# Does sticking through a precursor rise or fall on heating? As₄ on a model GaAs(001) terrace

## Question

I am modelling an As₄ beam that arrives on a GaAs(001) terrace at zero coverage. A fraction $\alpha$ of the incident molecules is trapped in a weakly bound precursor state, and the rest is reflected. A trapped molecule then either desorbs or chemisorbs, with the rate constants

$$k_d=\nu_d\,e^{-E_d/k_BT},\qquad k_a=\nu_a\,e^{-E_a/k_BT}, \tag{1}$$

where $T$ is the surface temperature and $k_B$ is Boltzmann's constant. My parameters are assumed round values for a model surface, not measurements on GaAs:

| Parameter | Assumed value |
|---|---|
| Trapping probability $\alpha$ | 0.8 |
| Desorption prefactor $\nu_d$ | 1 × 10¹³ s⁻¹ |
| Chemisorption prefactor $\nu_a$ | 1 × 10¹¹ s⁻¹ |
| Desorption barrier $E_d$ | 0.7 eV |
| Chemisorption barrier $E_a$ | 0.4 eV |

At 800 K I get a sticking coefficient of 1.03 × 10⁻⁴, and it grows when I heat the surface. This must be wrong, because my reflected, desorbed and chemisorbed fractions do not add up to one. Where is the mistake, what is the correct temperature dependence, and how far off am I?

## Answer

Your number is what comes out when the sign of $E_d-E_a$ is reversed. With your parameters the model's sticking coefficient at 800 K is 0.350, and it **falls** on heating.

### Premises and notation

The derivation rests on five premises.

1. The beam has a constant flux $J$, in molecules per unit area and time. The terrace is uniform, so the number $n$ of precursor molecules per unit area does not depend on position.
2. Desorption and chemisorption are independent first-order exits from the precursor, with the rate constants (1). There is no third exit, precursors do not react with one another, and chemisorption is irreversible.
3. Zero coverage means that the precursor and chemisorbed populations are both small compared with the density of sites, so that $\alpha$, $k_a$ and $k_d$ do not depend on them.
4. The quantities $\alpha$, $\nu_d$, $\nu_a$, $E_d$ and $E_a$ are positive and independent of temperature.
5. Both activation energies are measured upward from the bottom of the precursor well, and there is no barrier between the gas and that well.

The zero-coverage sticking coefficient $S_0$ is the number of molecules that chemisorb per incident molecule, once $n$ has become steady. It counts molecules, not arsenic atoms. All numerical results below belong to this model with your assumed parameters.

Take the zero of energy to be a molecule at rest far from the surface. The bottom of the precursor well then lies at $-E_d$, and the top of the barrier to chemisorption lies at

$$\varepsilon=E_a-E_d .$$

I use the abbreviations

$$\Delta=E_d-E_a=-\varepsilon,\qquad r=\frac{\nu_d}{\nu_a},\qquad u=\frac{\Delta}{k_BT}. \tag{2}$$

Your parameters give $\Delta$ = 0.30 eV and $r$ = 100. Since $\Delta$ is positive, the top of the chemisorption barrier lies below the energy of the free molecule. Chemisorption has the lower barrier, and desorption has the larger prefactor.

### The wrong attempt

**This attempt is wrong: one of its four lines is false, and so is its result.** I write $S_w$ for that result to keep it apart from $S_0$.

In the steady state, trapping balances the two losses from the precursor:

$$\alpha J=(k_a+k_d)\,n. \tag{W1}$$

The chemisorption rate per unit area is $k_an$. Dividing it by the incident flux gives

$$\frac{k_an}{J}=\frac{\alpha\,k_a}{k_a+k_d}=\frac{\alpha}{1+k_d/k_a}. \tag{W2}$$

The attempt now argues that the two exits differ in height by $\varepsilon$, so that the ratio of their rates should be the ratio of the prefactors times the Boltzmann factor of $\varepsilon$:

$$\frac{k_d}{k_a}\overset{\text{wrong}}{=}r\,e^{-\varepsilon/k_BT}=r\,e^{-(E_a-E_d)/k_BT}. \tag{W3}$$

Inserting this in (W2) gives

$$S_w=\frac{\alpha}{1+r\,e^{+\Delta/k_BT}}\qquad\text{(wrong)}. \tag{W4}$$

At 800 K, where $u$ = 4.35, line (W3) makes the ratio of the rates 7760, and (W4) gives $S_w$ = 1.03 × 10⁻⁴. This is the number in the question. Differentiating (W4) gives

$$\frac{dS_w}{dT}=+\frac{\Delta}{k_BT^2}\,S_w\left(1-\frac{S_w}{\alpha}\right),$$

which is positive for $\Delta>0$. The attempt therefore reaches the wrong conclusion that almost nothing sticks and that heating helps.

### The symptom

**A molecule that cannot desorb fails to stick.** Let $E_d\to\infty$ at fixed $E_a$ and $T$. By (1), $k_d$ goes to zero while $k_a$ stays as it was. Chemisorption is then the one exit left, so every trapped molecule must take it, and the sticking coefficient must tend to $\alpha$. Line (W4) gives instead

$$\lim_{E_d\to\infty}S_w=0 .$$

According to (W4), closing the way back to the gas stops chemisorption. This contradicts premise 2, whatever the values of the parameters.

**Cooling selects the higher barrier.** By (1), cooling slows the exit with the higher barrier by the larger factor. For $E_d>E_a$ the competition must therefore shift toward chemisorption as the temperature drops. Yet (W4) tends to zero as $T\to0$, which would send every trapped molecule over the higher of the two barriers.

**The molecules do not add up.** Each incident molecule is reflected, or trapped and desorbed, or trapped and chemisorbed. The desorbed fraction can be computed without (W3), because (W1) gives it as $k_dn/J=\alpha k_d/(k_a+k_d)$ and (1) gives the rate constants directly. At 800 K they are

- $k_d$ = 3.89 × 10⁸ s⁻¹,
- $k_a$ = 3.02 × 10⁸ s⁻¹.

The balance then reads:

| Fate of an incident molecule | Fraction |
|---|---|
| Reflected, $1-\alpha$ | 0.2000 |
| Trapped and desorbed, from (1) and (W1) | 0.4504 |
| Chemisorbed, from the wrong (W4) | 0.0001 |
| Sum | 0.6505 |

A fraction 0.349 of the beam is unaccounted for. It cannot be accumulating in the precursor, since $n$ is steady.

Several other checks fail to expose the slip. The exponent in (W4) is dimensionless, and $S_w$ lies between $0$ and $\alpha$ at every positive temperature. For $\Delta=0$, and in the limit $T\to\infty$, (W4) gives $\alpha/(1+r)$, which also follows from (W2) when the exponentials in (1) are equal. These last two checks put $u=0$, where $e^{u}$ and $e^{-u}$ coincide, so they cannot test the sign.

### The faulty line

Lines (W1) and (W2) are correct. **The fault is in (W3).** The rate constants just listed have the ratio $k_d/k_a$ = 1.29, whereas (W3) claims 7760. Dividing the two expressions in (1), with each exponent written out, gives

$$\frac{k_d}{k_a}=\frac{\nu_d}{\nu_a}\,e^{-E_d/k_BT}\,e^{+E_a/k_BT}=r\,e^{-(E_d-E_a)/k_BT}=r\,e^{-u}. \tag{3}$$

The barrier of the rate in the numerator enters with a minus sign, and the barrier of the rate in the denominator enters with a plus sign.

The energy $\varepsilon$ is the height of the chemisorption barrier above the desorption threshold. Its Boltzmann factor therefore belongs to chemisorption relative to desorption:

$$\frac{k_a}{k_d}=\frac{1}{r}\,e^{-\varepsilon/k_BT}.$$

Line (W3) attached this factor to the reciprocal ratio while leaving the prefactors in their original order. The effect is to interchange $E_d$ and $E_a$. Thus (W4) describes a different surface, on which each exit keeps its own prefactor but has the barrier of the other.

Inverting the prefactor ratio as well does not repair the formula. That step turns the whole of $k_d/k_a$ into $k_a/k_d$ and gives

$$\frac{\alpha}{1+r^{-1}e^{u}}=\frac{\alpha\,k_d}{k_a+k_d},$$

which is the fraction of the beam that is trapped and then desorbs.

### The mended derivation

Open the shutter at $t=0$ on an empty terrace. By premises 1 to 3, the precursor density obeys

$$\frac{dn}{dt}=\alpha J-(k_a+k_d)\,n,\qquad n(0)=0 .$$

The solution is

$$n(t)=\alpha J\tau\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{k_a+k_d}. \tag{4}$$

For $t\gg\tau$ the density settles at $\alpha J\tau$. The chemisorption rate per incident molecule is then

$$S_0=\frac{k_an}{J}=\alpha\,k_a\tau=\frac{\alpha}{1+k_d/k_a}. \tag{5}$$

Following a single molecule gives the same result. After being trapped, it survives in the precursor for a time $t$ with probability $e^{-t/\tau}$, so $\tau$ is its mean lifetime. If it has survived, it chemisorbs in the next interval $dt$ with probability $k_a\,dt$. Its total probability of chemisorbing is

$$p_a=\int_0^\infty k_a\,e^{-t/\tau}\,dt=\frac{k_a}{k_a+k_d}.$$

In the same way its probability of desorbing is $p_d=k_d/(k_a+k_d)$, and $p_a+p_d=1$. Multiplying $p_a$ by the trapping probability reproduces (5).

Inserting the correct ratio (3) in (5) gives the result:

$$\boxed{\,S_0(T)=\frac{\alpha}{1+\dfrac{\nu_d}{\nu_a}\,\exp\!\left(-\dfrac{E_d-E_a}{k_BT}\right)}\,} \tag{6}$$

It holds under premises 1 to 5, for either sign of $E_d-E_a$.

Equation (6) removes all three symptoms. As $E_d\to\infty$ the exponential vanishes and $S_0\to\alpha$. For $E_d>E_a$ the same limit is reached as $T\to0$. The three fractions now satisfy

$$(1-\alpha)+\alpha p_d+\alpha p_a=1,$$

and at 800 K they are 0.2000, 0.4504 and 0.3496.

The two barriers enter (6) through their difference. Deepening the well by $\delta$, with the top of the chemisorption barrier held fixed, adds $\delta$ to both $E_d$ and $E_a$. This lengthens the lifetime by the factor $e^{\delta/k_BT}$ and leaves $S_0$ unchanged.

### The temperature dependence

Write $x=k_d/k_a=re^{-u}$. Then $dx/dT=x\Delta/k_BT^2$, and $x/(1+x)=p_d=1-S_0/\alpha$. Differentiating $S_0=\alpha/(1+x)$ gives

$$\frac{dS_0}{dT}=-\frac{E_d-E_a}{k_BT^2}\,S_0\left(1-\frac{S_0}{\alpha}\right). \tag{7}$$

Because $0<S_0<\alpha$, the slope has the sign opposite to that of $E_d-E_a$. There are three cases.

- **$E_d>E_a$.** The top of the chemisorption barrier lies below the energy of the free molecule. $S_0$ falls on heating, from $\alpha$ toward $\alpha/(1+r)$.
- **$E_d=E_a$.** $S_0$ equals $\alpha/(1+r)$ at every temperature.
- **$E_d<E_a$.** The top of the barrier lies above the energy of the free molecule. $S_0$ rises on heating, from zero toward $\alpha/(1+r)$.

Your model is in the first case, with a slope of −0.00107 K⁻¹ at 800 K.

The form $S_0=\alpha k_a\tau$ shows how sticking can fall although chemisorption is thermally activated. Between 600 K and 900 K, $k_a$ increases by a factor of 13.2. Over the same interval the lifetime $\tau$ shortens by a larger factor, 31.3. The molecule chemisorbs faster while it is in the precursor, but it stays there for less time, and $S_0$ is multiplied by 0.421.

Define the apparent activation energy as minus the slope of $\ln S_0$ against $1/k_BT$. Equation (7) gives

$$E_{\text{app}}=k_BT^2\,\frac{d\ln S_0}{dT}=-(E_d-E_a)\left(1-\frac{S_0}{\alpha}\right). \tag{8}$$

For $E_d>E_a$ this is negative, although both barriers are positive. At 800 K it is −0.169 eV, whereas the wrong formula gives $+\Delta\,(1-S_w/\alpha)$ = 0.300 eV.

Half of the trapped molecules chemisorb when $k_d=k_a$. By (3) this happens at

$$T_{1/2}=\frac{E_d-E_a}{k_B\ln(\nu_d/\nu_a)}, \tag{9}$$

which is a positive temperature when $\Delta$ and $\ln r$ have the same sign. For your parameters $T_{1/2}$ = 756 K. Below this temperature the lower barrier makes chemisorption the faster exit, and above it the larger prefactor makes desorption the faster one. The wrong formula has no such crossover, because $re^{u}>1$ at every temperature when $r>1$ and $\Delta>0$.

### The size of the error

The slip multiplies the ratio $k_d/k_a$ by $e^{2u}$, which is 6020 at 800 K. Dividing (6) by (W4) gives the error in the sticking coefficient itself:

$$\frac{S_0}{S_w}=\frac{1+re^{u}}{1+re^{-u}}. \tag{10}$$

For $u>0$ the numerator exceeds the denominator. The denominator multiplied by $e^{2u}$ exceeds the numerator by $e^{2u}-1$. The error factor is therefore bounded by

$$1<\frac{S_0}{S_w}<e^{2u}.$$

The numerator of (10) grows with $u$ and the denominator shrinks, so the error is largest on the coldest surface. For the As₄/GaAs(001) model the values are:

| $T$ (K) | $k_d/k_a$ from (3) | Correct $S_0$ | Wrong $S_w$ | $S_0/S_w$ |
|---|---|---|---|---|
| 600 | 0.302 | 0.614 | 2.42 × 10⁻⁵ | 2.54 × 10⁴ |
| 700 | 0.692 | 0.473 | 5.54 × 10⁻⁵ | 8540 |
| 800 | 1.29 | 0.350 | 1.03 × 10⁻⁴ | 3390 |
| 900 | 2.09 | 0.259 | 1.67 × 10⁻⁴ | 1550 |

The wrong values are too small by more than three orders of magnitude throughout the table, and they run in the opposite direction. Both columns tend to $\alpha/(1+r)$ = 0.00792 as $T\to\infty$, the correct one from above and the wrong one from below.

The surface temperature $T$ runs over a wider range in the figure, which shows $S_0$ and $S_w$ on a logarithmic scale for $\alpha$ = 0.8, $r$ = 100 and $\Delta$ = 0.30 eV. The correct $S_0$ starts close to $\alpha$ on the cold surface and falls on heating, passing $\alpha/2$ at $T_{1/2}$ = 756 K. The wrong $S_w$ rises instead, and the two curves stay on opposite sides of their common limit $\alpha/(1+r)$, with the widest gap at the lowest temperature.

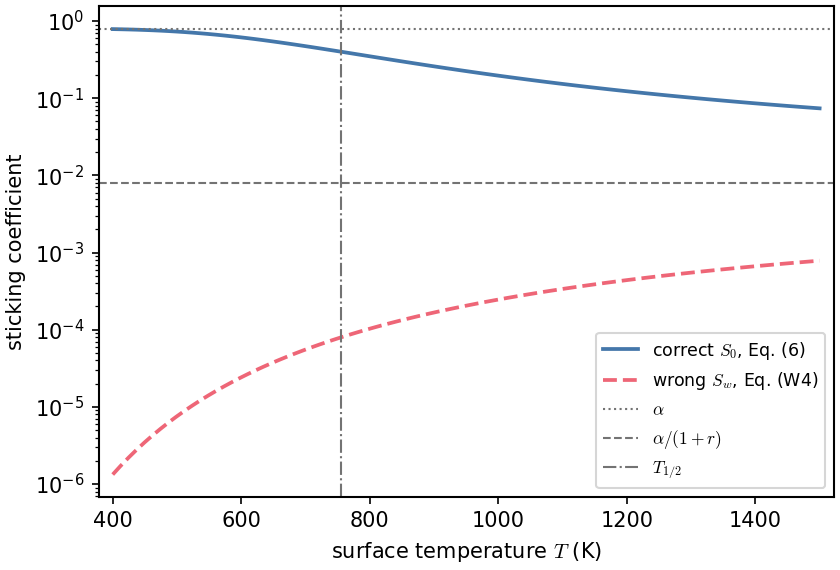

**Error in the chemisorption rate.** Take a beam of $J$ = 1 × 10¹⁴ molecules cm⁻² s⁻¹ at a surface temperature of 800 K. The model chemisorbs $S_0J$ = 3.50 × 10¹³ molecules cm⁻² s⁻¹, while (W4) predicts 1.03 × 10¹⁰ molecules cm⁻² s⁻¹. A flux chosen from (W4) to deliver a prescribed initial chemisorption rate would be too large by a factor of 3390.

This beam is consistent with premise 3. Assume a site density $N_s$ = 5 × 10¹⁴ cm⁻², with one site taken by each molecule. By (4), the precursor occupies at most a fraction $\alpha J\tau/N_s$ of the sites, and the chemisorbed molecules occupy at most a fraction $t/t_f$, where $t_f=N_s/(S_0J)$. Equation (6) thus applies in the time window $\tau\ll t\ll t_f$. Both $\tau$ and $S_0$ fall on heating, so within the table the window is narrowest at 600 K. There $\tau$ = 17.6 ns, $t_f$ = 8.14 s, and the precursor occupies a fraction 2.81 × 10⁻⁹ of the sites.

**Error left after retuning the prefactor.** The wrong formula can be forced through the correct value at one temperature $T_0$, by replacing $r$ with

$$r'=r\,e^{-2\Delta/k_BT_0}.$$

For $T_0$ = 800 K this requires $r'$ = 0.0166 in place of 100. The two curves then meet at $T_0$, but (7) and the derivative of (W4) show that their slopes there are equal and opposite. The retuned formula gives 0.123 at 600 K, where the correct value is 0.614, and 0.446 at 900 K, where the correct value is 0.259. No positive prefactor repairs the trend, because the sign of the slope is set by the sign in the exponent.

**Error in a barrier extracted from data.** With $\alpha$ known, (6) can be rearranged into a straight line in $1/k_BT$:

$$\ln\!\left(\frac{\alpha}{S_0}-1\right)=\ln\frac{\nu_d}{\nu_a}-\frac{E_d-E_a}{k_BT}. \tag{11}$$

Treat the correct values in the table as data. They lie on a line of slope −0.30 eV, which (11) identifies as $-(E_d-E_a)$. The wrong formula (W4) also gives a straight line, with the same intercept, but it identifies the slope as $+(E_d-E_a)$. It therefore fits these data equally well and returns the correct prefactor ratio, so the quality of the fit cannot reveal the slip.

Combined with $E_d$ = 0.7 eV, the wrong reading gives $E_a$ = 1.0 eV instead of 0.4 eV, an error of $2\Delta$ = 0.6 eV. It places the top of the chemisorption barrier 0.3 eV above the energy of the free As₄ molecule, when in the model it lies 0.3 eV below.